# Appendix A. Sublattice order of the hard-core lattice gas on the Bethe lattice

## A.1 Model and result

Each site $i$ of a graph carries an occupation number $n_i\in\{0,1\}$, and two sites joined by a bond cannot both be occupied. An allowed configuration has the grand-canonical weight $\lambda^{\sum_i n_i}$. The activity is $\lambda=\exp[(\mu-\varepsilon)/k_BT]$, where $\mu$ is the chemical potential, $\varepsilon$ the energy of a particle on a site and $T$ the temperature.

The Bethe lattice is the infinite connected graph without loops in which every site has $z$ neighbours; we take $z\ge3$. Its sites fall into two sublattices, A and B, such that every bond joins an A site to a B site. With occupation probabilities $\rho_A$ and $\rho_B$, the coverage and the order parameter are

$$\rho=\tfrac12(\rho_A+\rho_B),\qquad m=\tfrac12(\rho_A-\rho_B).$$

We show by two methods that the uniform state, $m=0$, becomes unstable to sublattice order when the activity and the coverage exceed

$$\lambda_c=\frac{(z-1)^{z-1}}{(z-2)^{z}},\qquad \rho_c=\frac1z. \tag{A1}$$

Both methods also show that the order sets in continuously. For small positive $\tau=\ln(\lambda/\lambda_c)$,

$$m^2=\frac{6(z-1)}{z^3}\,\tau+O(\tau^2). \tag{A2}$$

## A.2 First derivation: cavity recursion

### The recursion

Write $q=z-1$. A branch of depth $\ell$ consists of a root joined to the roots of $q$ branches of depth $\ell-1$, and a branch of depth 0 is a single boundary site. Let $Z_\ell^0$ and $Z_\ell^1$ be the partition functions of a branch with its root empty and occupied. Once the state of the root is fixed, the $q$ sub-branches are independent. An empty root leaves their roots free, whereas an occupied root forces them to be empty:

$$Z_\ell^0=\left(Z_{\ell-1}^0+Z_{\ell-1}^1\right)^q,\qquad Z_\ell^1=\lambda\left(Z_{\ell-1}^0\right)^q.$$

The cavity ratio $R_\ell=Z_\ell^1/Z_\ell^0$ therefore obeys

$$R_\ell=f(R_{\ell-1}),\qquad f(R)=\frac{\lambda}{(1+R)^{z-1}}. \tag{A3}$$

All boundary sites are given the same ratio $R_0\ge0$, which acts as their activity.

A complete tree is formed by joining a central A site to $z$ branches of depth $L-1$. Cutting one central bond leaves a branch of depth $L$ rooted at the centre and a branch of depth $L-1$ rooted at its B neighbour. Put $R_A=R_L$ and $R_B=R_{L-1}$. The three allowed states of that bond (both ends empty, A occupied, B occupied) have relative weights $1$, $R_A$ and $R_B$, so

$$\rho_A=\frac{R_A}{1+R_A+R_B},\qquad \rho_B=\frac{R_B}{1+R_A+R_B}. \tag{A4}$$

The state of the Bethe lattice is defined by the limit $L\to\infty$ through even values.

### The uniform solution and its stability

A fixed point $R_*$ of (A3) gives equal occupation of the sublattices, with

$$\lambda=R_*(1+R_*)^{z-1},\qquad \rho=\frac{R_*}{1+2R_*}. \tag{A5}$$

The first expression rises monotonically from zero to infinity with $R_*$, so each activity has a single fixed point. A small deviation from it is multiplied in each generation by

$$f'(R_*)=-\frac{q\lambda}{(1+R_*)^{q+1}}=-\frac{(z-1)R_*}{1+R_*}. \tag{A6}$$

Successive generations lie on opposite sublattices, so the negative sign makes the deviation a staggered one. The magnitude of the multiplier increases with $R_*$ and passes through 1 where $(z-1)R_*=1+R_*$, that is, at $R_c=1/(z-2)$. Substitution in (A5) gives

$$\lambda_c=\frac1{z-2}\left(\frac{z-1}{z-2}\right)^{z-1},\qquad \rho_c=\frac{1}{(z-2)+2}=\frac1z,$$

which is (A1).

### The ordered solution

An ordered state is a two-cycle of $f$:

$$R_A(1+R_B)^q=R_B(1+R_A)^q=\lambda,\qquad R_A\ne R_B. \tag{A7}$$

Define $s$ by $e^{2s}=(1+R_A)/(1+R_B)$. Exchanging the sublattices reverses its sign, so we take $s>0$. Equation (A7) gives $R_A=e^{2qs}R_B$, which turns the definition of $s$ into a linear equation for $R_B$. Its solution is

$$R_{A,B}=e^{\pm qs}\,\frac{\sinh s}{\sinh[(q-1)s]},\qquad 1+R_B=e^{-s}\,\frac{\sinh qs}{\sinh[(q-1)s]},$$

with the upper sign for A. We insert these in (A7) and (A4), and use $2\cosh qs\,\sinh s=\sinh zs-\sinh[(q-1)s]$, to obtain

$$\lambda(s)=\frac{\sinh s\,\sinh^{q}(qs)}{\sinh^{z}[(q-1)s]},\qquad \rho_{A,B}=e^{\pm qs}\,\frac{\sinh s}{\sinh zs}. \tag{A8}$$

The function $\lambda(s)$ tends to $\lambda_c$ as $s\to0$ and grows as $e^{2s}$ for large $s$. With $g(y)=y\coth y$, its logarithmic derivative is

$$s\,\frac{d\ln\lambda}{ds}=g(s)+q\,g(qs)-z\,g\big((q-1)s\big).$$

For $y>0$ the function $g$ is convex and increasing, because $g'(0)=0$ and $g''=2(g-1)/\sinh^2y>0$. Jensen's inequality bounds the sum of the first two terms from below by $z\,g\big((q^2+1)s/z\big)$. This exceeds the third term in magnitude, since $q^2+1>q^2-1=z(q-1)$. Hence $\lambda(s)$ is strictly increasing: there is one two-cycle for $\lambda>\lambda_c$ and none for $\lambda\le\lambda_c$.

The map $f\circ f$ is increasing and bounded. The sequence $R_0,R_2,R_4,\dots$ is therefore monotonic and converges, either to $R_*$ or to a member of the two-cycle. For $\lambda\le\lambda_c$ the limit is $R_*$, whatever the value of $R_0$. For $\lambda>\lambda_c$ the fixed point repels, and the one-to-one map $f$ sends no other point onto it, so every $R_0\ne R_*$ leads to the two-cycle. The sign of $R_0-R_*$ then decides which sublattice is the denser.

Near the threshold, the expansion $\ln(\sinh y/y)=y^2/6+O(y^4)$ in (A8) gives

$$\tau=\frac{s^2}{6}\left[1+q^3-z(q-1)^2\right]+O(s^4)=\frac{zq}{6}s^2+O(s^4),$$

$$m=\frac{\sinh qs\,\sinh s}{\sinh zs}=\frac qz\,s+O(s^3).$$

Elimination of $s$ yields (A2).

## A.3 Second derivation: counting and minimisation

### The number of allowed configurations

Take $N$ sites of type A and $N$ of type B, each with $z$ half-bonds. Join the $M=zN$ half-bonds of A to those of B by one of the $M!$ pairings, chosen with equal probability. The number of sites within a fixed distance of a given site has a bound independent of $N$, and each bond among them closes a loop with probability $O(1/N)$. As $N\to\infty$, the neighbourhood of a site is thus that of the Bethe lattice with probability tending to one, while the graph has no boundary.

Place $N\rho_A$ particles on A and $N\rho_B$ on B. The occupied sites own $M_A=M\rho_A$ and $M_B=M\rho_B$ half-bonds. The partners of the $M_A$ half-bonds form a uniformly random subset of the $M$ half-bonds of B. The configuration is allowed if this subset avoids the $M_B$ half-bonds of occupied B sites, which happens with probability

$$P=\binom{M-M_B}{M_A}\Big/\binom{M}{M_A}=\frac{(M-M_A)!\,(M-M_B)!}{M!\,(M-M_A-M_B)!}.$$

The grand partition function, averaged over pairings, is then

$$\overline\Xi=\sum_{\rho_A,\rho_B}\lambda^{N(\rho_A+\rho_B)}\binom{N}{N\rho_A}\binom{N}{N\rho_B}\,P .$$

With $h(y)=y\ln y$, Stirling's formula gives, up to terms of order $\ln N$,

$$\ln\binom{N}{Ny}=-N\left[h(y)+h(1-y)\right],$$

$$\ln P=zN\left[h(1-\rho_A)+h(1-\rho_B)-h(1-2\rho)\right].$$

Each term of the sum therefore equals $\exp[-2N\phi+O(\ln N)]$, where

$$\phi(\rho,m)=\tfrac12\left[G(\rho+m)+G(\rho-m)\right]+\tfrac z2\,h(1-2\rho)-\rho\ln\lambda, \tag{A9}$$

$$G(y)=h(y)-(z-1)\,h(1-y),$$

on the domain $|m|\le\rho\le\tfrac12$. The sum has at most $(N+1)^2$ terms, so $-(\ln\overline\Xi)/2N$ tends to the minimum of $\phi$. Thus $\phi$ serves as the grand potential per site in units of $k_BT$.

### Stationary points and curvature

Setting the derivatives of $\phi$ with respect to $\rho_A$ and $\rho_B$ to zero gives

$$\lambda=\frac{\rho_A(1-\rho_A)^{z-1}}{(1-2\rho)^z}=\frac{\rho_B(1-\rho_B)^{z-1}}{(1-2\rho)^z}. \tag{A10}$$

For $m=0$ both conditions reduce to the uniform isotherm

$$\lambda=\frac{\rho(1-\rho)^{z-1}}{(1-2\rho)^z}. \tag{A11}$$

Because $\phi$ is even in $m$, the mixed second derivative vanishes at $m=0$. The other two second derivatives there are

$$\phi_{\rho\rho}=\frac1\rho-\frac{z-1}{1-\rho}+\frac{2z}{1-2\rho},\qquad \phi_{mm}=G''(\rho)=\frac{1-z\rho}{\rho(1-\rho)}. \tag{A12}$$

For $0<\rho<\tfrac12$ the last term of $\phi_{\rho\rho}$ outweighs the negative one, so $\phi_{\rho\rho}>0$. This derivative equals $d\ln\lambda/d\rho$ along (A11), so the uniform coverage increases with activity. The curvature $\phi_{mm}$ is positive for $\rho<1/z$ and negative for $\rho>1/z$. The uniform state thus changes from a local minimum into a saddle point at $\rho_c=1/z$, where (A11) gives

$$\lambda_c=\frac1z\left(\frac{z-1}{z}\right)^{z-1}\left(\frac{z}{z-2}\right)^{z}=\frac{(z-1)^{z-1}}{(z-2)^z}.$$

This is again (A1).

### Landau expansion

Put $\delta=\rho-1/z$, and count $\delta$ and $m^2$ as quantities of order $\tau$. Apart from terms independent of $\delta$ and $m$, (A9) becomes

$$\phi=-\tau\delta+\tfrac12K\delta^2+\tfrac12G_3\,\delta\,m^2+\tfrac1{24}G_4\,m^4+O(\tau^3).$$

Here $K$, $G_3$ and $G_4$ are the values of $\phi_{\rho\rho}$, $G'''$ and $G''''$ at $\rho=1/z$:

$$K=\frac{2z^2}{z-2},\qquad G_3=-\frac{z^3}{z-1},\qquad G_4=\frac{2z^4(z-2)}{(z-1)^2}.$$

The minimum with respect to $\delta$ lies at $\delta=(\tau-\tfrac12G_3m^2)/K$. Substituting it leaves the coefficient $\tfrac12\tau G_3/K$ for $m^2$ and the coefficient $\tfrac1{24}G_4-\tfrac18G_3^2/K$ for $m^4$. The part of $\phi$ that depends on $m$ is then

$$-\frac{z(z-2)}{4(z-1)}\,\tau\,m^2+\frac{z^4(z-2)}{48(z-1)^2}\,m^4. \tag{A13}$$

The quartic coefficient is positive for $z\ge3$. For $\tau>0$ two minima therefore emerge continuously from $m=0$, at $m^2=6(z-1)\tau/z^3$, in agreement with (A2).

At these minima $\delta=4\tau/K$, whereas $\delta=\tau/K$ on the uniform branch. The slope $d\rho/d\ln\lambda$ of the isotherm consequently jumps by a factor of 4 at the transition, from $(z-2)/2z^2$ to $2(z-2)/z^2$.

## A.4 What each route assumes

**Shared premises.** Both routes assume thermal equilibrium, the same site energy and coordination number on both sublattices, and nearest-neighbour exclusion as the sole interaction. Both need $z\ge3$. For $z=2$ the multiplier (A6) has magnitude below 1 at every finite activity, and $\phi_{mm}$ is positive for all $\rho<\tfrac12$.

**The recursion.** This route assumes a graph without loops, which makes the branches independent. It takes probabilities at the centre of a finite tree and lets the boundary recede with fixed parity. Stability means that a small change of the boundary ratio dies out towards the centre. No entropy or thermodynamic potential enters.

The premise of a homogeneous boundary can be dropped for $\lambda\le\lambda_c$. With unequal branches the recursion reads $R=\lambda/\prod_j(1+R_j)$, where $j$ labels the sub-branches, and $R$ decreases in each argument. After one generation every ratio lies between $0$ and $\lambda$. All later ratios are then bracketed by the two homogeneous sequences started from these values, and both converge to $R_*$.

**The counting.** This route represents the Bethe lattice by a large, randomly paired bipartite graph without boundary. It averages the partition function over pairings before taking the logarithm, and it takes $N\to\infty$ so that Stirling's formula applies. Configurations are classified by the two numbers $\rho_A$ and $\rho_B$. Stability means a local minimum of $\phi$, and the expansion (A13) describes the neighbourhood of the threshold. No factorisation over branches enters.

**Relation between the routes.** The substitution $R_{A,B}=\rho_{A,B}/(1-2\rho)$, which inverts (A4), turns (A10) into the two equations of (A7). The interior stationary points of $\phi$ are therefore the fixed point and, above $\lambda_c$, the two orientations of the two-cycle. On the uniform branch $R_*/(1+R_*)=\rho/(1-\rho)$, so that (A6) and (A12) give

$$1-|f'(R_*)|=\frac{1-z\rho}{1-\rho}=\rho\,\phi_{mm}.$$

The two criteria of stability thus change sign together.

## A.5 Threefold coordination: adatoms on a honeycomb channel

Consider a model two-dimensional channel with a honeycomb lattice, on which adatoms from a process gas bind on top of the lattice atoms. We assume the shared premises of Section A.4 and replace the honeycomb net by the Bethe lattice with $z=3$. The following results belong to this model.

Equation (A1) gives $\lambda_c=4$ and $\rho_c=1/3$. Equation (A8) reduces to $\lambda=4\cosh^2s$, with $R_AR_B=1$ and $R_A+R_B=\lambda-2$. For $\lambda\ge4$, (A4) then yields

$$\rho=\frac{\lambda-2}{2(\lambda-1)},\qquad m=\frac{\sqrt{\lambda(\lambda-4)}}{2(\lambda-1)}. \tag{A14}$$

Both tend to $\tfrac12$ as $\lambda\to\infty$, so that one sublattice fills and the other empties.

As the activity rises at fixed $z=3$, the occupations $\rho_A$ and $\rho_B$, plotted against $\ln\lambda$, follow the uniform solution (A5) together up to $\lambda_c=4$ and then separate with the square-root onset of (A2). Their mean, the coverage $\rho$, is continuous at the threshold but has a kink there. Beyond it the coverage lies above the continuation of the uniform solution, which is now unstable.

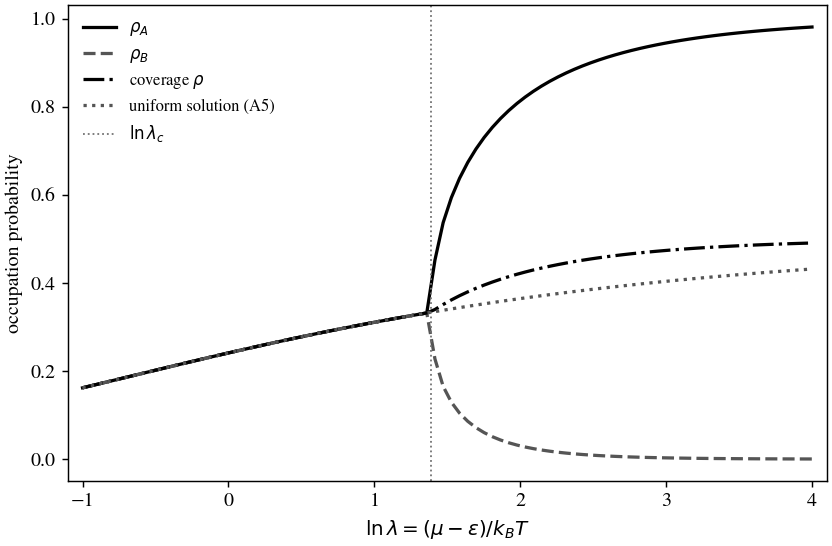

A honeycomb cell of lattice constant $a$ has area $\sqrt3\,a^2/2$ and holds two sites. An assumed $a$ of 0.25 nm gives a site density of 3.70 × 10¹⁵ cm$^{-2}$, and order sets in at an adatom density of 1.23 × 10¹⁵ cm$^{-2}$. At a temperature of 300 K the threshold lies at $\mu-\varepsilon=k_BT\ln4$, which is 35.8 meV. The table follows from (A5) below the threshold and from (A14) above it, at the same temperature.

| $\lambda$ | $\mu-\varepsilon$ (meV) | $\rho$ | $\rho_A$ | $\rho_B$ |
|---|---|---|---|---|
| 2 | 17.9 | 0.291 | 0.291 | 0.291 |
| 4 | 35.8 | 0.333 | 0.333 | 0.333 |
| 5 | 41.6 | 0.375 | 0.655 | 0.0955 |
| 8 | 53.8 | 0.429 | 0.833 | 0.0245 |
| 20 | 77.4 | 0.474 | 0.944 | 0.00293 |